Path-counting bound on stochastic bridges

Model and notation

A space of width W and length L lies between two resist lines and is meant to clear in development. It is divided into finitely many cells, arranged in m ≥ 2 rows parallel to the lines. Row 1 touches one line and row m touches the other. Three premises define the model.

(A) Each cell fails to clear with probability p, where 0 < p < 1, independently of all other cells.

(B) Every cell has at most z neighbours, where the coordination z is at least 2. The neighbour relation is mutual, and two neighbours lie in the same row or in adjacent rows.

(C) Row 1 holds Nₛ cells, called starting cells. Each has at most z − 1 neighbours, because the resist line takes the place of at least one.

A chain is a sequence of cells in which each cell is a neighbour of the next. A path is a chain in which no cell occurs twice. A crossing path begins in row 1 and ends in row m. A bridge is a chain of failed cells from row 1 to row m, and P is the probability that the space contains at least one bridge.

The square grid is the case in which the cells are squares of side a that extend through the whole film thickness, so that m = W/a and Nₛ = L/a. If neighbours must share a side, z = 4 and a starting cell has at most 3 neighbours. If a shared corner suffices, z = 8 and a starting cell has at most 5. Both choices satisfy (B) and (C).

Problem 1. From a bridge to a path

(a) Show that a bridged space contains a crossing path of failed cells, and that every crossing path has at least m cells.
(b) Find the probability that all cells of a given path of n cells fail.

Solution

(a) Among all bridges in the space choose one with the fewest entries. If a cell occurred twice in it, the entries after the first occurrence, up to and including the second, could be deleted. The remainder would be a shorter bridge, which contradicts the choice. The shortest bridge is therefore a crossing path. Conversely, a crossing path of failed cells is a bridge by definition.

A path of n cells has n − 1 steps. By (B), each step changes the row number by at most 1. Going from row 1 to row m changes it by m − 1, so n ≥ m.

(b) The n cells are distinct, and by (A) their failure probabilities multiply:

Prob(all n cells fail) = pⁿ. (1)

Problem 2. Adding over overlapping paths

Let cₙ be the number of crossing paths with n cells. Bound P in terms of the cₙ, allowing for the fact that different paths may share cells.

Solution

Give each crossing path an indicator that equals 1 if all its cells fail and 0 otherwise. Let X be the sum of these indicators, which is the number of failed crossing paths. By Problem 1, the space is bridged when X ≥ 1 and free of bridges when X = 0. Since X is a non-negative integer, its mean ⟨X⟩ satisfies

P = Σ Prob(X = k) ≤ Σ k Prob(X = k) = ⟨X⟩,

where both sums run over k ≥ 1.

The mean of a sum is the sum of the means, whether or not the terms are independent. By (1), the indicator of a path of n cells has mean pⁿ. Grouping the paths by their number of cells gives

P ≤ ⟨X⟩ = Σ cₙ pⁿ, summed over n ≥ m. (2)

This is the union bound. It uses the independence of the cells within one path and requires no independence between paths.

Problem 3. Counting the paths

Show that cₙ ≤ Nₛ(z − 1)ⁿ⁻¹.

Solution

Build a path one cell at a time. The first cell can be chosen in Nₛ ways. By (C), the second can be chosen in at most z − 1 ways. At each later step the current cell has at most z neighbours. One of them is the preceding cell, which a path may not visit again, so at most z − 1 choices remain.

Each of the n − 1 steps thus has at most z − 1 choices, and

cₙ ≤ Nₛ(z − 1)ⁿ⁻¹. (3)

This count forbids immediate reversals, but it admits chains that return to an earlier cell by a loop and chains that do not end in row m. Admitting them can raise the count and cannot lower it, so (3) is an upper bound.

Problem 4. The bound and its dependence on width

Put q = (z − 1)p and suppose q < 1.

(a) Derive a closed upper bound on P.
(b) For rows of width a, show that the bound falls exponentially with W = ma at fixed Nₛ, z and p.
(c) Find how many rows guarantee P ≤ ε for a given target 0 < ε < 1.
(d) Decide whether the bound survives unequal failure probabilities, and whether it survives the loss of independence.

Solution

(a) Insert (3) into (2). Each term obeys

cₙ pⁿ ≤ Nₛ(z − 1)ⁿ⁻¹ pⁿ = Nₛ p qⁿ⁻¹.

All these terms are positive, so extending the sum to infinite n preserves the inequality:

P ≤ Nₛ p qᵐ⁻¹ (1 + q + q² + …).

For q < 1 the geometric series has the sum 1/(1 − q). Calling the resulting bound B, we have

P ≤ B = Nₛ p [(z − 1)p]ᵐ⁻¹ / [1 − (z − 1)p]. (4)

The result holds under (A), (B), (C) and (z − 1)p < 1. The factor Nₛp is the mean number of failed starting cells. Each of the m − 1 steps needed to cross contributes a factor q, and the denominator accounts for the paths with more than m cells. For q ≥ 1 the series diverges and (4) does not apply.

(b) Since p = q/(z − 1), the numerator of (4) equals Nₛqᵐ/(z − 1). With m = W/a we have qᵐ = exp[−(W/a) ln(1/q)], so

B = Nₛ exp(−W/ξ) / [(z − 1)(1 − q)], with ξ = a/ln(1/q). (5)

The decay length ξ is positive because q < 1. Each added row multiplies B by q, and an added width of ξ ln 10 corresponds to a factor of 1/10. The length of the space enters through Nₛ, so on the square grid B is proportional to L.

(c) The condition B ≤ ε reads qᵐ⁻¹ ≤ ε(1 − q)/(Nₛp). Take logarithms and divide by ln q. As ln q is negative, the inequality reverses:

m ≥ m* = 1 + ln[Nₛp/(ε(1 − q))] / ln(1/q). (6)

Any whole number of rows m ≥ 2 that is not below m* guarantees the target.

(d) Let the cells fail independently with different probabilities, none larger than p. A given path of n cells then fails with probability at most pⁿ. Inequality (2) still bounds P, and (4) holds with p taken as the largest cell failure probability.

Independence cannot simply be dropped. On the square grid, let all cells fail together with probability p and clear together otherwise. Each cell still has failure probability p, but P = p at every width. This exceeds B for large m, because B tends to zero.

Problem 5. A lower bound

For the square grid under premise (A), find a lower bound on P. Use it to bracket the rate at which P falls with m when q < 1.

Solution

The grid consists of Nₛ straight columns, each running across the space and containing m cells. A column fails completely with probability pᵐ, and a failed column is a bridge. Different columns share no cell, so they are independent, and

P ≥ 1 − (1 − pᵐ)^Nₛ. (7)

For 0 < u < 1 we have (1 − u)(1 + u) < 1, hence 1 − u < 1/(1 + u). Bernoulli's inequality gives (1 + u)^Nₛ ≥ 1 + Nₛu. Together they give (1 − u)^Nₛ ≤ 1/(1 + Nₛu). With u = pᵐ, inequality (7) leads to

P ≥ b = x/(1 + x), where x = Nₛpᵐ. (8)

In terms of x the upper bound is B = x(z − 1)ᵐ⁻¹/(1 − q). The ratio of the two bounds is therefore

B/b = (z − 1)ᵐ⁻¹ (1 + x)/(1 − q). (9)

Since b ≤ P ≤ B, this is the largest factor by which B can overestimate P.

The quantity −(ln P)/m lies between −(ln B)/m and −(ln b)/m. As m grows at fixed Nₛ and p, these two tend to ln(1/q) and ln(1/p). Thus P itself is enclosed between two exponentials in the width, whose decay rates per row differ by ln(z − 1).

Problem 6. A grid that can be solved in full

Find P for the square grid with z = 4, m = 3 and Nₛ = 2. Check it against (7) and (4).

Solution

Sort the configurations by the state of the two cells in the middle row.

If neither has failed, there is no bridge.

If one has failed and the other has cleared, which has probability 2p(1 − p), a bridge needs the two outer cells of the same column to fail. That has probability p².

If both have failed, which has probability p², a bridge needs at least one failed cell in row 1 and at least one in row 3. Each of these independent events has probability 1 − (1 − p)² = 2p − p².

Adding the cases gives

P = 2p³(1 − p) + p²(2p − p²)² = 2p³ + 2p⁴ − 4p⁵ + p⁶. (10)

The right side of (7) is 1 − (1 − p³)² = 2p³ − p⁶. Subtracting it from (10) leaves 2p⁴(1 − p)², which is positive, as (7) requires.

For p < 1/3, formula (4) gives B = 18p³/(1 − 3p). From (10),

P = 2p³ + 2p⁴ − p⁵(4 − p) < 4p³ < B,

as (4) requires. As p tends to zero, B/P tends to 9. The count (3) allows 3² two-step chains from each starting cell, and one of them, the straight one, reaches row 3.

Problem 7. The tolerable cell failure probability

For a square grid of given m and Nₛ, find a value p₁ such that p ≤ p₁ guarantees P ≤ ε. Find also a value p₂ such that p > p₂ implies P > ε. Give their ratio.

Solution

The logarithm of (4) is

ln B = ln Nₛ + m ln p + (m − 1) ln(z − 1) − ln(1 − q).

Since dq/d ln p = q, its derivative is

d ln B/d ln p = m + q/(1 − q). (11)

This is positive, so B rises steadily from zero to infinity as p goes from 0 to 1/(z − 1). The equation B = ε therefore has a single root p₁ in that interval. With q₁ = (z − 1)p₁ it satisfies

Nₛ(z − 1)ᵐ⁻¹ p₁ᵐ = ε(1 − q₁). (12)

For p ≤ p₁ we have P ≤ B ≤ ε.

The lower bound b also rises with p, and it equals ε at x = ε/(1 − ε). Hence P > ε whenever p exceeds

p₂ = [ε/((1 − ε)Nₛ)]^(1/m). (13)

Dividing p₂ᵐ by p₁ᵐ and taking the m-th root gives

p₂/p₁ = [(z − 1)ᵐ⁻¹/((1 − ε)(1 − q₁))]^(1/m). (14)

The factor (z − 1)ᵐ⁻¹ between the bounds on P thus enters the tolerable p through its m-th root, which is below z − 1 for z > 2.

Problem 8. Cell failure from photon statistics

Take the following exposure model on the square grid. The dose D, the energy per area entering the film, is uniform over the space and has wavelength λ. The numbers of photons entering different cells are independent Poisson variables. Each photon, independently of the others, is absorbed with probability 1 − exp(−t/ℓ), where t is the film thickness and ℓ the absorption length. An absorbed photon creates one acid molecule with probability φ and none otherwise. The acid acts within its own cell, and a cell fails to clear if it holds fewer than K acid molecules, where K is a positive integer.

(a) Find p.
(b) Find the logarithmic slope of B with respect to dose.

Solution

(a) A photon has energy hc/λ, with h the Planck constant and c the speed of light. The mean number ν of photons entering a cell and the probability η that one of them yields an acid molecule are

ν = Da²λ/(hc), η = φ[1 − exp(−t/ℓ)]. (15)

Given j photons, the number k of acid molecules is binomial. Averaging over j ≥ k gives

Prob(k) = Σ [exp(−ν) νʲ/j!] [j!/(k!(j − k)!)] ηᵏ(1 − η)ʲ⁻ᵏ.

Take the factor exp(−ν)(ην)ᵏ/k! out of the sum. With i = j − k, what remains is Σ [(1 − η)ν]ⁱ/i! over i ≥ 0, which equals exp[(1 − η)ν]. Therefore

Prob(k) = exp(−μ) μᵏ/k!, with μ = ην.

The acid number is a Poisson variable of mean μ, and

p = Σ exp(−μ) μᵏ/k!, summed from k = 0 to K − 1. (16)

Different cells receive independent photon numbers and exchange no acid, so premise (A) is satisfied.

(b) The derivative of Prob(k) with respect to μ is Prob(k − 1) − Prob(k), with Prob(−1) = 0. The sum (16) then telescopes:

dp/dμ = −exp(−μ) μᴷ⁻¹/(K − 1)!. (17)

Thus p falls steadily from 1 to 0 as the dose rises, and each value of p belongs to a single dose. Integrating (17) from μ to infinity gives p = Γ(K, μ)/Γ(K), where Γ(K, μ) is the upper incomplete gamma function and Γ(K) = (K − 1)!.

Because μ is proportional to D, equation (17) gives

s = −d ln p/d ln D = exp(−μ) μᴷ/[(K − 1)! p].

For q < 1, the chain rule and (11) give

S = −d ln B/d ln D = s[m + q/(1 − q)]. (18)

The logarithmic dose slope of the bound is therefore more than m times that of a single cell.

Problem 9. An ArF space of 40 nm

A space of width 40 nm and length 1 mm is exposed with ArF light of wavelength 193 nm. Treat it as a square grid of 5 nm cells with z = 4. The target is a bridge probability of at most ε = 1 × 10⁻⁹ for the whole length.

Use the model of Problem 8 with these assumed parameters: dose in the space D = 20 mJ/cm², film thickness t = 80 nm, absorption length ℓ = 1000 nm, acid yield φ = 0.25 and threshold K = 70. All results below belong to this model resist.

(a) Find p and both bounds, and decide whether the target is met.
(b) Find the decay length, and examine other widths at the same p.
(c) Repeat the upper bound if corner contacts also connect cells.
(d) For z = 4 and the given width, find a dose that guarantees the target and a dose below which it is missed.

Solution

(a) The grid has m = W/a = 8 rows and Nₛ = L/a = 2.00 × 10⁵ starting cells. The photon energy is 6.42 eV. From (15), ν = 4860 photons enter a cell on average and η = 0.0192. The mean acid number is μ = 93.4, and (16) gives

p = 0.00507.

Then q = 3p = 0.0152. This is below 1, so (4) applies:

P ≤ B = Nₛp(3p)⁷/(1 − 3p) = 1.94 × 10⁻¹⁰.

The lower bound (8) is b = 8.75 × 10⁻¹⁴. The ratio B/b = 2220 agrees with (9).

Since B < ε, the target is met. The space nevertheless contains on average mNₛp = 8110 failed cells, of which Nₛp = 1010 are starting cells.

(b) Equation (5) gives ξ = 1.19 nm. The bound falls by a factor of 10 for each 2.75 nm of width, or by a factor 1/q = 65.7 for each added row. Equations (4) and (8) give the following values.

m = 6, W = 30 nm: b = 3.40 × 10⁻⁹, B = 8.40 × 10⁻⁷
m = 7, W = 35 nm: b = 1.73 × 10⁻¹¹, B = 1.28 × 10⁻⁸
m = 8, W = 40 nm: b = 8.75 × 10⁻¹⁴, B = 1.94 × 10⁻¹⁰
m = 9, W = 45 nm: b = 4.44 × 10⁻¹⁶, B = 2.96 × 10⁻¹²
m = 10, W = 50 nm: b = 2.25 × 10⁻¹⁸, B = 4.50 × 10⁻¹⁴

With 6 rows the lower bound exceeds ε, so the target is missed. With 7 rows ε lies between the bounds, and they do not decide the question. Equation (6) gives m* = 7.61, so 8 rows, or 40 nm, is the narrowest space for which (4) guarantees the target.

How wide must the space be to meet the target? The plot shows the bounds (4) and (8) against W at fixed p = 0.00507, z = 4, a = 5 nm and L = 1 mm; at each whole number of rows, P lies between the two curves. Both fall almost as straight lines on the logarithmic scale, b more steeply than B, and B crosses ε at W = m*a = 38.0 nm.

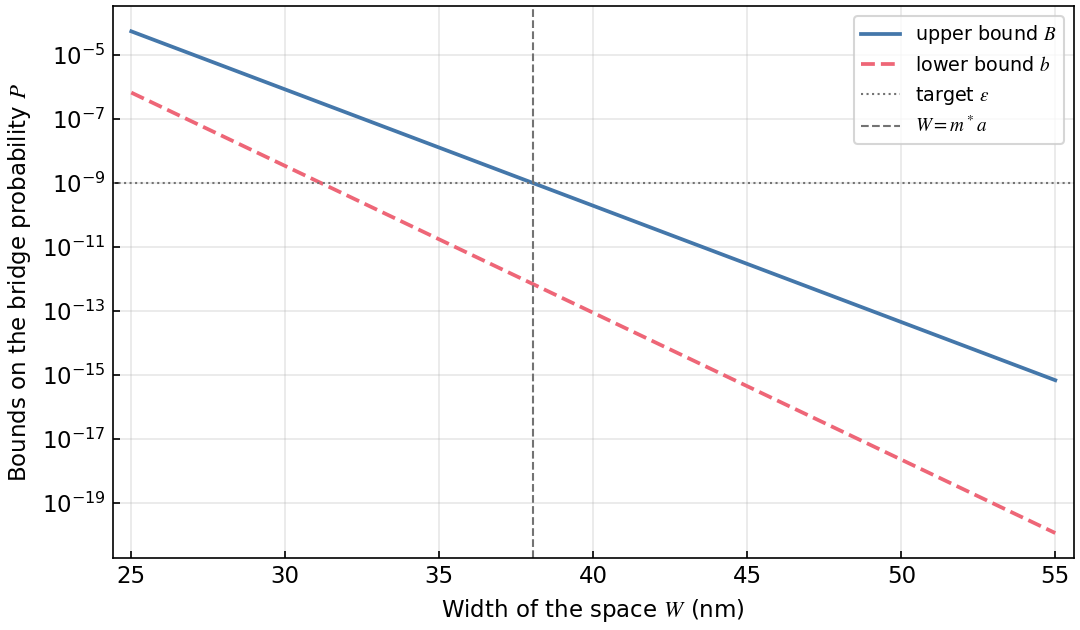

(c) With z = 8 the cell failure probability is unchanged and q = 7p = 0.0355, which is still below 1. Equation (4) gives B = 7.47 × 10⁻⁸ for the 40 nm space. This exceeds ε, while the lower bound b is unchanged and lies below ε, so the bounds no longer decide the question. Equation (6) now gives m* = 9.29, and the guarantee requires 10 rows, or 50 nm.

(d) Return to z = 4 and m = 8. Solving (12) gives p₁ = 0.00622, and (13) gives p₂ = 0.0163. Their ratio is 2.62, in agreement with (14).

Solving (16) for the mean acid number at these two probabilities gives μ₁ = 92.7 and μ₂ = 89.0. By (15), the dose belonging to a mean μ is D = μhc/(ηa²λ), so

D₁ = 19.85 mJ/cm², D₂ = 19.07 mJ/cm².

The two doses differ by 4.0 % of D₂, although the bounds in (a) differ by a factor of 2220. The steep dose dependence accounts for this: at the assumed dose s = 26.6, and (18) gives S = 214.

In this model the 40 nm space with 5 nm cells and z = 4 misses the target at every dose below D₂ and meets it at every dose from D₁ upward. The assumed dose of 20 mJ/cm² lies above D₁, and the probability of a bridge anywhere along the 1 mm length is at most 1.94 × 10⁻¹⁰.